# Operating densities of a slot-fed surface-wave plasma and their response to design changes

A metal-backed dielectric window over a plasma carries a surface wave whose radial pattern must fit the chamber. Each pattern that fits and whose radial wavenumber lies above a cutoff selects one electron density. This tutorial derives that density and predicts how it moves when thickness, permittivity, radius, frequency or mode is changed.

## Premises

- The window fills $0<z<d$. Its upper face $z=0$ is a perfect conductor. The feeding slots set the azimuthal number $m$ and are taken to leave this boundary condition unchanged.
- The plasma fills $z>d$. It is uniform, cold and collisionless, it touches the window without a sheath, and it is deep compared with the decay length of the wave.
- A perfectly conducting cylinder of radius $R$ surrounds window and plasma.
- The window is lossless and isotropic, with relative permittivity $\varepsilon_d$.

With $k_0=\omega/c$ and the critical density $n_c=\varepsilon_0 m_e\omega^2/e^2$, the plasma has relative permittivity $1-N$, where $N=n/n_c$. The text treats overdense plasma, $N>1$, and writes $x=N-1>0$.

The reference case has a frequency of 915 MHz, a radius of 25 cm and a thickness of 3 cm. The quartz window is represented by a model dielectric with an assumed permittivity $\varepsilon_d=$ 4, so the densities below belong to this model. The critical density is 1.04 × 10¹⁰ cm⁻³.

## The resonance condition

Take a transverse magnetic wave with $E_z\propto J_m(kr)\cos m\varphi$. The side wall requires $E_z=0$ at $r=R$, hence

$$J_m(kR)=0 .$$

The tangential electric field is proportional to the transverse gradient of $\partial_zE_z$, and the tangential magnetic field is proportional to the transverse gradient of $\varepsilon E_z$, rotated by 90° about the $z$ axis. The upper metal therefore requires $\partial_zE_z=0$ at $z=0$. The wave equation then gives

- in the window, $E_z\propto A\cosh qz$ with $q^2=k^2-\varepsilon_dk_0^2$;
- in the plasma, $E_z\propto B\,e^{-p(z-d)}$ with $p^2=k^2+xk_0^2$.

At $z=d$, both $\varepsilon E_z$ and $\partial_zE_z$ are continuous:

$$\varepsilon_dA\cosh qd=-xB,\qquad qA\sinh qd=-pB .$$

Dividing the second equation by the first gives

$$T\equiv\frac{q\tanh qd}{\varepsilon_d}=\frac{p}{x}. \tag{1}$$

Both sides have a direct meaning: divided by $\omega\varepsilon_0$, each is the magnitude of the ratio of tangential electric to tangential magnetic field at the interface. The left side is the surface impedance of the window, the right side that of the plasma. Resonance means that they match.

Squaring (1) gives $T^2x^2-k_0^2x-k^2=0$. The product of the two roots is $-k^2/T^2<0$, so one root is positive. For $k^2>\varepsilon_dk_0^2$, where $T>0$, it also solves (1):

$$\boxed{\;\frac{n}{n_c}=1+\frac{k_0^2+\sqrt{k_0^4+4k^2T^2}}{2T^2}\;} \tag{2}$$

**The mode cutoff.** If $k^2<\varepsilon_dk_0^2$, write $q=i\kappa$. Then $T=-\kappa\tan(\kappa d)/\varepsilon_d$. In the reference window $\kappa d$ is smaller than $\sqrt{\varepsilon_d}\,k_0d=$ 1.15, which is below $\pi/2$. The tangent is positive, $T$ is negative, and (1) has no overdense solution. At $k^2=\varepsilon_dk_0^2$, $T=0$ and no finite density solves (1). A mode of the reference chamber thus needs

$$kR>\sqrt{\varepsilon_d}\,k_0R=\;\text{cutoff value}.$$

The cutoff value is 9.59.

## The reference mode

Slots fed symmetrically around the axis select $m=0$. The third positive zero of $J_0$, 8.65, lies below the cutoff value. The fourth, 11.8, lies above it. The fourth zero therefore gives the axisymmetric mode with the smallest allowed $k$, and it serves as the reference mode.

| Quantity | Value |
|---|---|
| $k$ | 47.2 m⁻¹ |
| $q$ | 27.5 m⁻¹ |
| $T$ | 4.65 m⁻¹ |
| $n/n_c$ | 22.8 |
| $n$ | 2.36 × 10¹¹ cm⁻³ |

## The question

Starting from the reference mode, one condition is changed at a time. Does the resonant density rise or fall, and by how much?

- **A.** The window thickness becomes 4 cm, or 2 cm.
- **B.** The window permittivity becomes 4.2, again an assumed value.
- **C.** The chamber radius becomes 26 cm.
- **D.** The frequency becomes 930 MHz.
- **E.** The field changes to the fifth zero of $J_0$, or the slots are rearranged to drive the third zero of $J_1$.

In A to D the mode keeps its index, so $kR$ stays fixed.

## Prediction by reasoning

The plasma side of (1) can be written as

$$\frac{p}{x}=\sqrt{\frac{k^2}{x^2}+\frac{k_0^2}{x}},$$

which falls as $x$ rises. A denser plasma has a lower surface impedance. Hence, at fixed $k$ and $k_0$, whatever lowers the window impedance $T$ raises the resonant density.

**A. Thickness.** With $k$, $k_0$ and $q$ fixed, $\tanh qd$ grows with $d$. A thicker window has a larger $T$, so the density falls. Since $\tanh qd<1$, the fall is bounded: $T$ cannot exceed $q/\varepsilon_d$.

**B. Permittivity.** A larger $\varepsilon_d$ lowers $T$ twice: through the denominator and through the smaller $q$. The density rises.

**C. Radius.** A larger $R$ lowers $k$, and two effects compete. The window impedance falls because $q$ falls, which raises the density. The plasma impedance at given density also falls because $p$ falls, which lowers it. The first effect wins. At fixed $k_0$ and $\varepsilon_d$, a relative change of $k$ changes $q$ by $k^2/q^2>1$ times as much, but changes $p$ at fixed $x$ by $k^2/p^2<1$ times as much. The density rises.

**D. Frequency.** Three effects act in the same direction. A larger $k_0$ lowers $q$ and hence $T$. It raises $p$, so a larger $x$ is needed to match a given $T$. It also raises $n_c$, which is proportional to $f^2$. The density rises.

**E. Mode.** At fixed radius, a larger zero means a larger $k$, which is the reverse of case C. The fifth zero of $J_0$ gives a lower density. The third zero of $J_1$, 10.2, is smaller than the reference zero but above the cutoff value, so it gives a higher density.

## Size of a small change

Three numbers control the sensitivity:

$$g=\frac{2qd}{\sinh 2qd},\qquad a=\frac{k^2}{q^2},\qquad s=\frac{k^2}{p^2}.$$

They satisfy $0<g<1$, $a>1$ and $0<s<1$. Taking the logarithmic differential of $T^2x^2=k^2+xk_0^2$ gives

$$(1+s)\,\delta\ln x=2\left[s\,\delta\ln k+(1-s)\,\delta\ln k_0-\delta\ln T\right].$$

The definitions of $T$ and $q$ give

$$\delta\ln T=g\,\delta\ln d+(1+g)\,\delta\ln q-\delta\ln\varepsilon_d,$$

$$\delta\ln q=a\,\delta\ln k-(a-1)\left(\delta\ln k_0+\tfrac12\delta\ln\varepsilon_d\right).$$

At fixed mode index $\delta\ln k=-\delta\ln R$. Let $S_y=\partial\ln x/\partial\ln y$, with the other design parameters held fixed. Substitution yields

$$S_d=-\frac{2g}{1+s},\qquad S_\varepsilon=\frac{2+(1+g)(a-1)}{1+s},$$

$$S_R=\frac{2\left[(1+g)a-s\right]}{1+s},\qquad S_f=\frac{2\left[(1-s)+(1+g)(a-1)\right]}{1+s}.$$

The bounds on $g$, $a$ and $s$ make $S_d$ negative and the other three positive, in agreement with the reasoning.

The four expressions also obey $S_f=S_R+S_d$. This is a scaling law: enlarging $R$ and $d$ by one factor and reducing $f$ by the same factor leaves $n/n_c$ unchanged.

The density itself is $n=n_c(1+x)$. Its exponents $\beta_y=\partial\ln n/\partial\ln y$ are therefore

$$\beta_y=\frac{x}{1+x}S_y\quad(y=d,\varepsilon_d,R),\qquad \beta_f=2+\frac{x}{1+x}S_f .$$

For the reference mode $g=$ 0.659, $a=$ 2.95 and $s=$ 0.217, which gives:

| Parameter | Exponent of $n$ |
|---|---|
| thickness $d$ | −1.03 |
| permittivity $\varepsilon_d$ | 4.11 |
| radius $R$ | 7.35 |
| frequency $f$ | 8.31 |

To first order, a one percent rise in frequency thus raises the resonant density by 8.31 percent. For equal relative changes, frequency has the strongest effect here, followed by radius, permittivity and thickness.

Equal absolute changes of length rank differently. To first order, one millimetre more radius raises the density by 2.94 percent, while one millimetre more thickness lowers it by 3.45 percent. Per millimetre, the thickness has the larger effect.

## Calculation for the stated changes

For a finite change from $y$ to $y'$, the exponents give the estimate $n'/n\approx(y'/y)^{\beta_y}$. The last column uses the full result (2), with the new $n_c$ when the frequency changes.

| Change | Estimated $n'/n$ | Full $n'/n$ |
|---|---|---|
| A: $d$ from 3 to 4 cm | 0.743 | 0.775 |
| A: $d$ from 3 to 2 cm | 1.52 | 1.64 |
| B: $\varepsilon_d$ from 4 to 4.2 | 1.22 | 1.24 |
| C: $R$ from 25 to 26 cm | 1.33 | 1.40 |
| D: $f$ from 915 to 930 MHz | 1.14 | 1.15 |

Every sign agrees with the prediction. In each row the full ratio is larger than the estimate, so for these changes the estimate understates the rises and overstates the fall.

Case E is a jump between discrete solutions, so (2) is evaluated at each zero:

| Mode | $kR$ | $n/n_c$ | $n$ in cm⁻³ |
|---|---|---|---|
| $m=1$, third zero | 10.2 | 218 | 2.26 × 10¹² |
| $m=0$, fourth zero (reference) | 11.8 | 22.8 | 2.36 × 10¹¹ |
| $m=0$, fifth zero | 14.9 | 9.02 | 9.37 × 10¹⁰ |
| $m=0$, sixth zero | 18.1 | 6.91 | 7.17 × 10¹⁰ |

The jump from the fourth to the fifth zero of $J_0$ multiplies the density by 0.396. Driving the third zero of $J_1$ instead multiplies it by 9.58.

## Limits of the response

**Thickening the window.** As $d\to\infty$ at fixed $k$, $T\to q/\varepsilon_d$. For the reference mode, $n/n_c$ then tends to 12.8. No increase in thickness can take this mode below that value.

**Moving to higher modes.** Since $S_R>0$, $x$ decreases as $k$ increases. It is positive and therefore stays bounded. For large $k$, $T/k\to1/\varepsilon_d$. Dividing $T^2x^2=k^2+xk_0^2$ by $k^2$ then gives $x\to\varepsilon_d$. Every mode with $k^2>\varepsilon_dk_0^2$ therefore has

$$\frac{n}{n_c}>1+\varepsilon_d .$$

**Approaching cutoff.** Equation (2) implies $x>k_0^2/T^2$. As $q\to0$, $T\to0$ and the resonant density grows without bound. With the other parameters held at their reference values, the fourth zero of $J_0$ reaches this cutoff at any one of these values:

- a radius of 30.7 cm;
- a frequency of 1130 MHz;
- a permittivity of 6.05.

This explains the large exponents for $R$, $f$ and $\varepsilon_d$: each contains $a=k^2/q^2$, which diverges at cutoff. The thickness exponent does not contain $a$ and stays bounded, with $|S_d|<2$.

The limits at cutoff and for higher modes both follow from (2), plotted here as $n/n_c$ against $kR$ with the frequency held at 915 MHz, the radius at 25 cm, the thickness at 3 cm and $\varepsilon_d$ at 4. The curve rises steeply towards the cutoff, marked by the vertical line, and flattens towards $1+\varepsilon_d$ at large $kR$. The points are the discrete modes of case E.

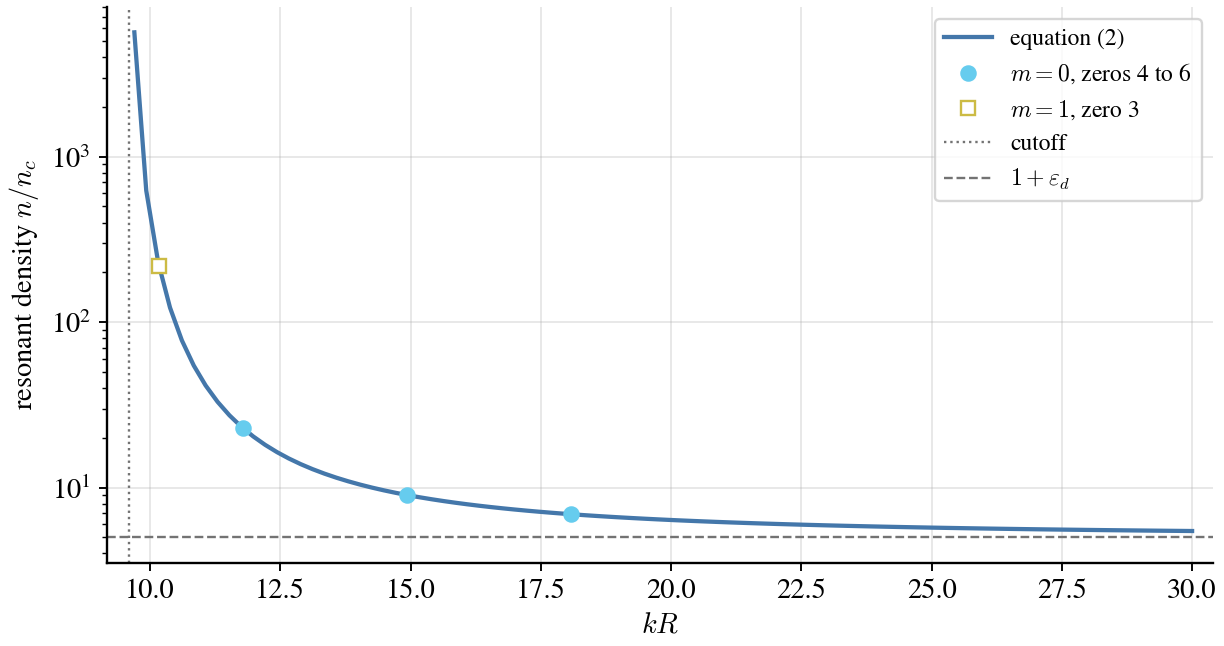

## Compensating one change with another

Suppose the radius has been increased to 26 cm, but the reference density is to be kept at the same frequency and permittivity. Which thickness restores it?

**Reasoning.** The larger radius raises the density, and a thicker window lowers it. The window must become thicker. To first order in the logarithms, the two effects cancel when $\beta_d\,\delta\ln d=-\beta_R\,\delta\ln R$. This gives the estimate

$$d'\approx d\left(\frac{R'}{R}\right)^{-\beta_R/\beta_d},$$

or 3.96 cm.

**Calculation.** Keep $x$ at its reference value and use the new $k'=kR/R'$ and $q'^2=k'^2-\varepsilon_dk_0^2$. The plasma side of (1) fixes the required impedance parameter, and the window side is then solved for the thickness:

$$T'=\frac{\sqrt{k'^2+xk_0^2}}{x},\qquad d'=\frac1{q'}\,\operatorname{artanh}\frac{\varepsilon_dT'}{q'} .$$

The result is $d'=$ 4.13 cm. A solution exists when $\varepsilon_dT'<q'$. Here $\varepsilon_dT'/q'=$ 0.762, so the condition is met. At a larger radius for which this ratio reaches 1, no finite thickness would restore the density.